Gradient and Laplacian of a backflow determinant

The statement

Student: In an ordinary Slater determinant each electron sits in one column, and I differentiate that column. With backflow every column can depend on every electron. What replaces the column rule?

Lecturer: Fix the notation first. There are N electrons at positions r_i, and a backflow map assigns to them quasiparticle positions x_j(r_1, …, r_N). One determinant holds n of the quasiparticles, for instance those of one spin. The indices j and k label these n, the index m labels the n orbitals, i runs over all N electrons, and a, b, c label Cartesian components. Put

M_mk = φ_m(x_k),   D = det M,   V = M⁻¹.

Rows are orbitals and columns are quasiparticles, so Σ_m V_jm φ_m(x_k) = δ_jk. Assume that the orbitals and the map are twice continuously differentiable and that D ≠ 0 at the configuration considered. For ln D take any local branch, since branches differ by constants.

Let ∂_b differentiate an orbital with respect to component b of its own argument. The orbitals enter through

F_jk^b = Σ_m V_jm ∂_b φ_m(x_k),
H_j^bc = Σ_m V_jm ∂_b ∂_c φ_m(x_j),

and the map enters through

A_ij^ab = ∂x_j^b/∂r_i^a,
B_j^b = Σ_i ∇_i² x_j^b,
G_jk^bc = Σ_ia A_ij^ab A_ik^ac.

If A is read as a 3N × 3n matrix with rows (i, a) and columns (j, b), then G = AᵀA. The claim is

∂ ln D/∂r_i^a = Σ_jb A_ij^ab F_jj^b,   (1)

Σ_i ∇_i² ln D = Σ_jb B_j^b F_jj^b + Σ_jkbc G_jk^bc [δ_jk H_j^bc − F_jk^c F_kj^b].   (2)

Student: Why sum over all N electrons when the determinant holds n of them?

Lecturer: An electron of the other spin has no column in D, but it can displace the quasiparticles that have one. It then has nonzero rows in A and contributes to both formulas.

First derivation: differentiating the inverse matrix

Student: Then start at the beginning. Why should a logarithm bring in an inverse matrix?

Lecturer: Expand D along column k. The entry M_mk is multiplied by its cofactor, which does not contain that entry. By the cofactor formula for the inverse, this cofactor equals D V_km. Dividing by D gives Jacobi's formula,

d ln D = Σ_km V_km dM_mk.   (3)

Now treat x_1, …, x_n as independent variables. Changing x_j changes column j and leaves the others fixed, so

∂ ln D/∂x_j^b = Σ_m V_jm ∂_b φ_m(x_j) = F_jj^b.   (4)

Student: I object. The quasiparticles are tied together by the map. Moving one while the rest stay fixed may be impossible.

Lecturer: D is a composition of two functions. The outer one takes any n vectors and returns a determinant, and it is defined whether or not some electron configuration produces those vectors. Equation (4) differentiates that outer function. The ties come in through the chain rule, which uses A and requires no inverse of A.

For the second derivative we need the change of V. Differentiating VM = 1 gives (dV)M + V dM = 0, hence dV = −V (dM) V. A change of x_k^c affects column k of M, so

∂V_jm/∂x_k^c = −Σ_m′ V_jm′ ∂_c φ_m′(x_k) V_km = −F_jk^c V_km.   (5)

Differentiate the sum in (4) with respect to x_k^c by the product rule. The orbital factor depends on x_j, so it contributes δ_jk H_j^bc. The factor V_jm contributes, by (5), −F_jk^c Σ_m V_km ∂_b φ_m(x_j), and that last sum is F_kj^b. The Hessian of the outer function is therefore

W_jk^bc = ∂² ln D/∂x_j^b ∂x_k^c = δ_jk H_j^bc − F_jk^c F_kj^b.   (6)

Student: The indices look crossed. I would have written F_jk^b F_kj^c.

Lecturer: The Cartesian index of F belongs to its second subscript, because that subscript names the point where the orbital is differentiated. Here b belongs to x_j, so it sits on F_kj. Likewise c belongs to x_k and sits on F_jk. Exchanging the pair (j, b) with the pair (k, c) leaves (6) unchanged, as a Hessian requires.

Now apply the chain rule. Multiplying (4) by ∂x_j^b/∂r_i^a and summing over j and b gives (1). Differentiate (1) once more with respect to the same r_i^a. The derivative acts either on A or, through all the quasiparticles, on F_jj^b:

∂² ln D/∂(r_i^a)² = Σ_jb [∂²x_j^b/∂(r_i^a)²] F_jj^b + Σ_jkbc A_ij^ab A_ik^ac W_jk^bc.   (7)

Neither F nor W carries the indices i and a. Summing over them turns the second derivative of x into B and the product of the two A factors into G. That is (2).

Second derivation: replacing columns

Student: Your minus sign came from differentiating an inverse. Can you reach it without Jacobi's formula and without differentiating V?

Lecturer: Yes. Use two properties of a determinant: it is linear in each column, and it changes sign when two columns are exchanged, so that it vanishes when two are equal. Choose one electron i and one direction a, and displace that coordinate by t. Taylor's theorem gives

x_k^b(t) = x_k^b + t α_k^b + (t²/2) β_k^b + o(t²),

where α_k^b = A_ik^ab, β_k^b = ∂²x_k^b/∂(r_i^a)², and o(t²)/t² tends to zero with t. Let Φ_k be column k, the vector with entries φ_m(x_k). Inserting the displacement into the Taylor expansion of the orbitals gives

Φ_k(t) = Φ_k + t Φ_k′ + (t²/2) Φ_k″ + o(t²),
Φ_k′ = Σ_c α_k^c ∂_c Φ_k,
Φ_k″ = Σ_b β_k^b ∂_b Φ_k + Σ_bc α_k^b α_k^c ∂_b ∂_c Φ_k.

Write D[k: w] for the determinant with column k replaced by a vector w, and similarly for two replacements. Expand by linearity in every column and collect powers of t:

D(t) = D + t Σ_k D[k: Φ_k′] + (t²/2) Σ_k D[k: Φ_k″] + t² Σ_(j<k) D[j: Φ_j′, k: Φ_k′] + o(t²).   (8)

Student: All n columns move at once. Where are the terms with three or more replaced columns?

Lecturer: Each replacement brings at least one factor t. Three bring t³, which contributes nothing to the first or second derivative at t = 0.

To evaluate the remaining determinants, use D ≠ 0: the undisplaced columns form a basis. Any vector w can be written as Σ_j Φ_j w_j, and its coefficients solve the linear system with matrix M, so w_j is component j of Vw. Thus F_jk^c is the coefficient of Φ_j in ∂_c Φ_k, and H_k^bc is the coefficient of Φ_k in ∂_b ∂_c Φ_k. It follows that

Φ_k′ = Σ_j Φ_j P_jk,   with P_jk = Σ_c F_jk^c α_k^c,

and that the coefficient of Φ_k in Φ_k″ is

Q_k = Σ_b β_k^b F_kk^b + Σ_bc α_k^b α_k^c H_k^bc.

In a single replacement of column k, every basis vector other than Φ_k duplicates a column that is still present and gives zero. Hence D[k: Φ_k′] = D P_kk and D[k: Φ_k″] = D Q_k.

In a double replacement, the two vacant places must be filled by Φ_j and Φ_k. They can return to their own places, with coefficient P_jj P_kk, or to each other's places, with coefficient P_kj P_jk. The second arrangement is an exchange of columns, so

D[j: Φ_j′, k: Φ_k′] = D (P_jj P_kk − P_jk P_kj).

The minus sign now comes from antisymmetry. Reading the derivatives at t = 0 from (8), we get

D′/D = Σ_k P_kk,   (9)

D″/D = Σ_k Q_k + Σ_jk (P_jj P_kk − P_jk P_kj).   (10)

Student: You changed a sum over j < k into an unrestricted sum. What happened to the factor 2 and to the terms with j = k?

Lecturer: D″ is twice the coefficient of t². The bracket is symmetric in j and k, so twice the sum over j < k is the sum over j ≠ k. For j = k the bracket is zero, so those terms can be included.

Student: Still, (10) contains P_jj P_kk, and (2) has no such term.

Lecturer: Equation (10) is a derivative of D, and (2) concerns its logarithm. We have (ln D)″ = D″/D − (D′/D)², and by (9) the subtracted square is Σ_jk P_jj P_kk. This leaves

(ln D)″ = Σ_k Q_k − Σ_jk P_jk P_kj,

where P_jk P_kj = Σ_bc α_j^b α_k^c F_jk^c F_kj^b. Equation (9), with α written as A, is (1). Summing the last formula over all choices of i and a turns β_k^b into B_k^b and α_j^b α_k^c into G_jk^bc. That gives (2) again, with the same placement of b and c.

What each route assumes

Student: The answers agree. Have the two routes used the same premises?

Lecturer: They share three. The orbitals and the map have continuous second derivatives near the configuration. The orbitals are fixed functions, so the electron positions enter through their arguments x_k and in no other way. And D ≠ 0 in the final formulas.

The first route needs D ≠ 0 from its first step. It differentiates V, so V must exist in a neighbourhood, which follows from the continuity of D. It also uses the determinant as a function of 3n independent variables, and in return it gives the whole Hessian (6), which is independent of the choice of map.

The second route works along one coordinate line at a time and uses Taylor's theorem, linearity in the columns and antisymmetry. It needs V at the single undisplaced configuration, to name expansion coefficients. Up to and including (8) it divides by nothing, so (8) holds on a node, where D = 0, as well.

Student: Does that matter? V contains 1/D, so (2) can diverge as 1/D² near a node.

Lecturer: Equation (8) expresses D″ as a sum of determinants with continuous entries, so D″ stays bounded near the node. The kinetic energy contains the combination (ln D)″ + [(ln D)′]² = D″/D. The 1/D² terms therefore cancel in that combination, and it grows at most as 1/|D|.

Student: I suspect a hidden premise, such as orthogonal orbitals or a symmetric map.

Lecturer: Neither derivation used one, and the number of Cartesian components played no part either. For Ψ to be a fermion wavefunction we require, in addition, that exchanging two electrons of equal spin exchanges their quasiparticles and leaves the rest fixed. The derivative formulas hold without that requirement.

Take an assumed, dimensionless model with two electrons in a plane, at (u_1, v_1) and (u_2, v_2). Let the orbitals be 1 + uv and u² + v³, and let

x_1 = (u_1 + v_1² u_2/3, v_1 + u_1² v_2/5),
x_2 = (2u_2 + v_1²/2, v_2/2 + u_1 u_2²/4).

With all four coordinates equal to 1, the B term of (2) is 0.9630 and the G term is -5.5546, for a total of -4.5916. Differentiating the written-out ln D directly gives -4.5916. Your ordering of the indices would give -6.6612.

The cost

Student: Equation (2) has four summed indices, and G hides two more. Why is the local energy of order N³?

Lecturer: Cartesian indices have a fixed range, so they affect the prefactor. Take Ψ = D↑ D↓ exp(J), with J a sum of pair terms. The logarithms of the factors add, and the local kinetic energy is

T_L = −(ħ²/2m_e) Σ_i [∇_i² ln Ψ + (∇_i ln Ψ)·(∇_i ln Ψ)],   (11)

with no complex conjugation in the product. Take a pair potential and a pair backflow x_j = r_j + Σ_(l≠j) ξ(r_j − r_l), where l runs over electrons of both spins. Differentiation gives

A_jj^ab = δ_ab + Σ_(l≠j) ∂_a ξ^b(r_j − r_l),
A_ij^ab = −∂_a ξ^b(r_j − r_i) for i ≠ j,
B_j^b = 2 Σ_(l≠j) ∇²ξ^b(r_j − r_l).   (12)

The factor 2 arises because each pair term is differentiated twice with respect to each of its two electrons.

Assume n = N/2, ordinary dense matrix algebra, and a cost independent of N for each orbital or pair function. Then x, A, B, M, the derivatives of J and the potential take O(N²) operations. Inverting M, forming the three matrices F and multiplying AᵀA take O(N³). Once these are stored, H and the sums (1) and (2) take O(N²). The local energy thus costs O(N³).

Student: Moving one electron should be much cheaper than that.

Lecturer: The acceptance ratio needs the new determinants. If ξ reaches across the cell, one move can change every column. Recomputing the determinants by elimination costs O(N³), so a sweep of N one-electron moves costs O(N⁴). If instead a move changes p columns, it is an update of rank at most p. With the old and new matrices invertible, the determinant lemma and the Woodbury identity give the ratio and the new V in O(pN²), and the sweep costs O(pN³).

The prefactors can be counted too. One elimination takes n³/3 multiplications to leading order, so a sweep with two determinants takes N⁴/12. Forming G for both, without using its symmetry, takes 2(3n)²(3N) = 27N³/2. These two counts are equal at N = 162, and below that size the count for G is the larger.

The electron gas

Student: Show me the formulas at work in a full simulation cell.

Lecturer: Take N = 54 electrons, 27 of each spin, in a periodic cube at r_s = 5. The volume per electron is (4π/3)(r_s a_0)³, with a_0 the Bohr radius. The side is then L = 30.46 a_0, and q = 2π/L = 0.2062 a_0⁻¹. For each spin fill the plane waves exp(iq ν·x) whose integer vectors ν have components −1, 0 or 1; an i written as a factor is the imaginary unit. Set J = 0 and choose the model backflow

ξ^b(r) = (λ/(Nq)) sin(q r^b),

with an assumed strength λ = 0.5.

Place the up electrons on a simple cubic grid of spacing L/3, and the down electrons on the same grid shifted by L/6 along each axis. Along any axis the phases θ_j^b = q r_j^b take the six values 0, π/3, …, 5π/3, nine times each. The sums of exp(iθ) and exp(2iθ) over the electrons therefore vanish. Hence x_j = r_j, and (12) gives B = 0 and

A_ij^ab = δ_ab [δ_ij − (λ/N) cos(θ_i^b − θ_j^b)].

Along each axis Σ_i cos(θ_i − θ_j) cos(θ_i − θ_k) = (N/2) cos(θ_j − θ_k), so

G_jk^bc = δ_bc [δ_jk − (g/N) cos(θ_j^b − θ_k^b)],   g = 2λ − λ²/2.

On this grid the columns of M are orthogonal with squared norm n, so V = M†/n and

F_jk^b = (1/n) Σ_ν iq ν_b exp(iq ν·(r_k − r_j)).

The sum factorises over the axes. It vanishes unless j and k lie on the same line parallel to axis b, where it equals (2q/3) sin(θ_j^b − θ_k^b). Similarly H_j^bc = −(2/3)q² δ_bc. In particular F_jj^b = 0, so the gradient (1) vanishes.

Student: Then the quasiparticles sit on the electrons and the gradient is zero. Backflow has done nothing.

Lecturer: It has changed G, because the quasiparticles respond to a displacement. Summed over both spins, the H term of (2) has 3N equal contributions:

3N (1 − g/N)(−2q²/3) = −2(N − g)q².

For the other term, each electron has two partners of its own spin on each of its three lines. For such a pair the phases differ by ±2π/3 modulo 2π, so G_jk^bb = g/(2N) and F_jk^b F_kj^b = −q²/3. These 6N contributions, with the minus sign in (2), add up to gq². Therefore

Σ_i ∇_i² ln Ψ = −(2N − 3g)q²,   T_L = (ħ²q²/m_e)(N − 3g/2).   (13)

For this model and configuration the Laplacian is −4.4823 a_0⁻², and T_L = 2.241 hartree. At λ = 0 the formula gives 2.297 hartree, the sum of the occupied plane-wave energies.

Student: Can I check (13) without F, H or G?

Lecturer: Move an up electron whose phase is 0 by s/q along one axis. The transverse coordinates stay fixed. An electron whose present phase along that axis is θ, with θ = s for the moved one, has the quasiparticle phase

ϑ = θ + (λ/N)[sin(θ − s) − sin θ].

Each orbital is a longitudinal factor times a transverse one. Each M is therefore a constant matrix times a block-diagonal matrix, with one 3 × 3 block for each of its nine lines. A block has entries exp(iνϑ) with ν = −1, 0, 1, and Vandermonde's formula gives its determinant as

−8i sin((ϑ_2 − ϑ_1)/2) sin((ϑ_3 − ϑ_1)/2) sin((ϑ_3 − ϑ_2)/2).

Up to a constant, ln Ψ is a sum of logarithms of these sines over the lines of both spins. Differentiate it twice at s = 0. Grid translations, including the one that interchanges the spins, and permutations of the axes make all 3N coordinates equivalent, so multiply by 3Nq². The result is −4.4823 a_0⁻², in agreement with (13).

The Laplacian Σ_i ∇_i² ln Ψ is plotted against λ for this configuration, with N = 54 and r_s = 5; the curves from (13) and from the Vandermonde determinants coincide at every strength. Backflow shifts it from −2Nq² by 3gq², most at λ = 2, where g has its maximum. The H term of (2) alone gives two thirds of that shift, and the term with two factors F supplies the rest.

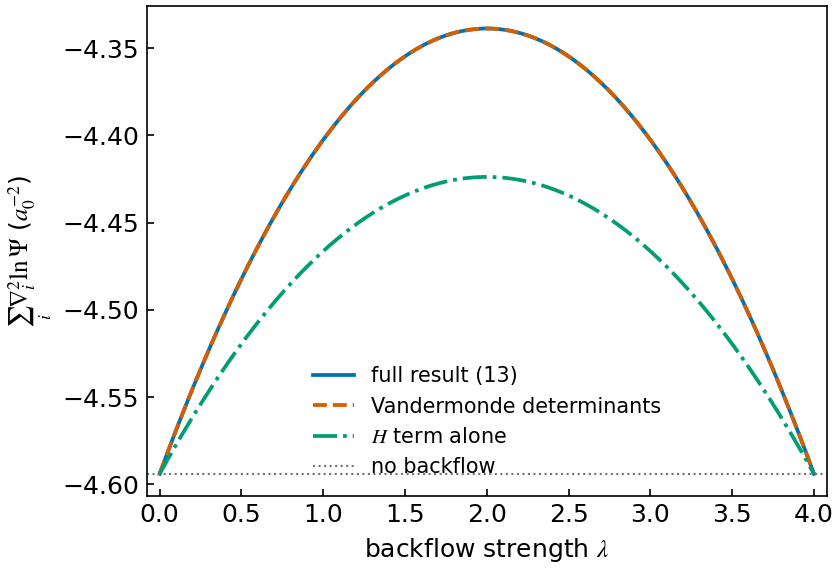

